> *I need a site-energy difference at which my one-shot Green's function holds exactly two electrons. Equal site energies should be the safe choice, right?*

No, and for your black curve they are close to the worst choice. In panel (b), follow the dotted line down to that curve: about 0.013 electrons are missing, nearly the depth of the trough. Equal site energies don't make the sites equivalent when their repulsions $U_1$ and $U_2$ differ.

To find the right setting, read where the black curve crosses zero between its hump and its trough, and divide by $U_1-U_2=3$ eV. Do the same for the green curve, dividing by 1 eV.

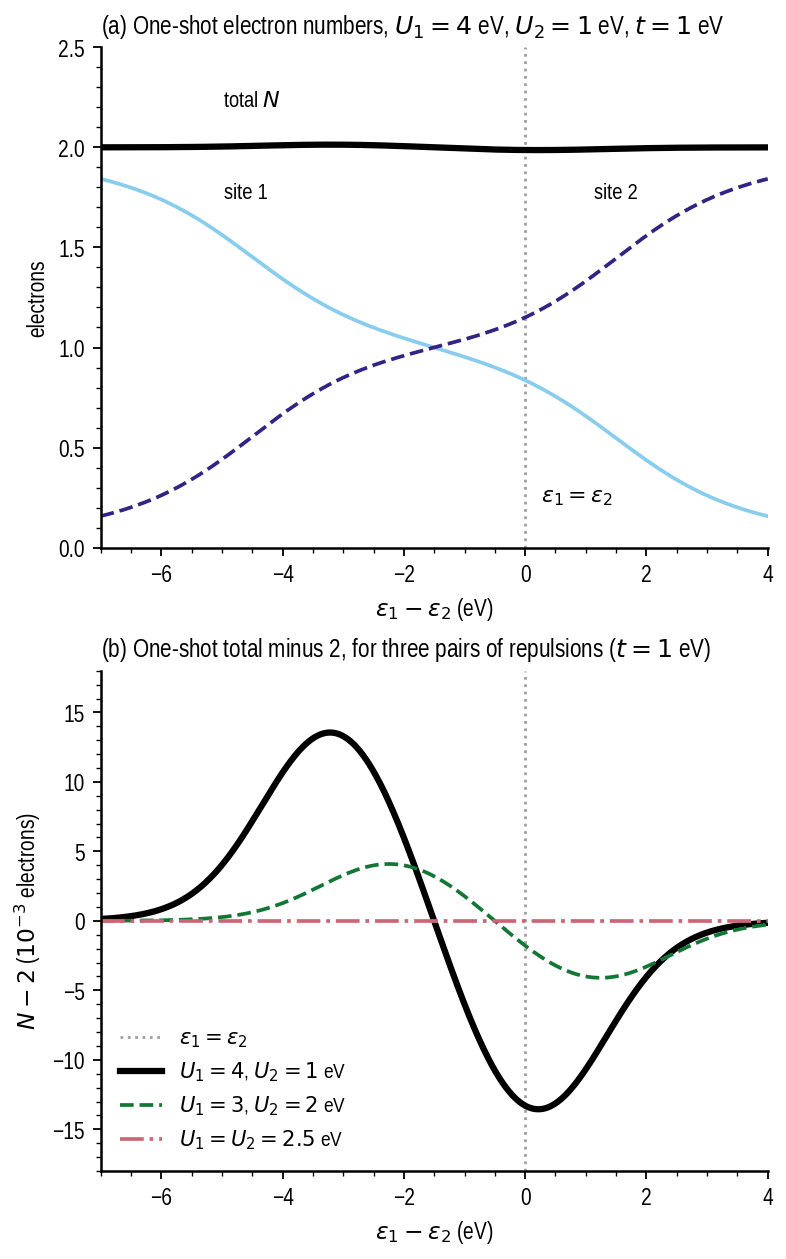

You should get the same ratio twice. It comes from the Hartree-Fock starting point, where site $i$ has the level $\varepsilon_i+U_in_i$, with $n_i$ electrons per spin. The two sites fill equally, $n_1=n_2=\tfrac12$, when these levels coincide:

$$\varepsilon_1-\varepsilon_2=-\frac{U_1-U_2}{2}.$$

There the second-order self-energy treats added electrons and holes alike, and the error in the total cancels. Panel (a) shows the balance directly: the site curves cross below the point where the total passes through 2.

So for $U_1=6$, $U_2=2$ eV, say, set $\varepsilon_1-\varepsilon_2=-2$ eV.

The flat salmon line gives you the other safe case. With equal repulsions, any site-energy difference keeps the total at 2, however unevenly the electrons are shared. An error needs both unequal repulsions and unequal Hartree-Fock filling.

If your site energies are fixed by the problem, iterate instead: rebuild the self-energy from the new Green's function until neither changes. For this zero-temperature two-site Hubbard model, that makes the total an integer whenever the chemical potential lies in a gap. Just don't use an integer total as a test of the energies; it only tells you that the electrons are counted properly.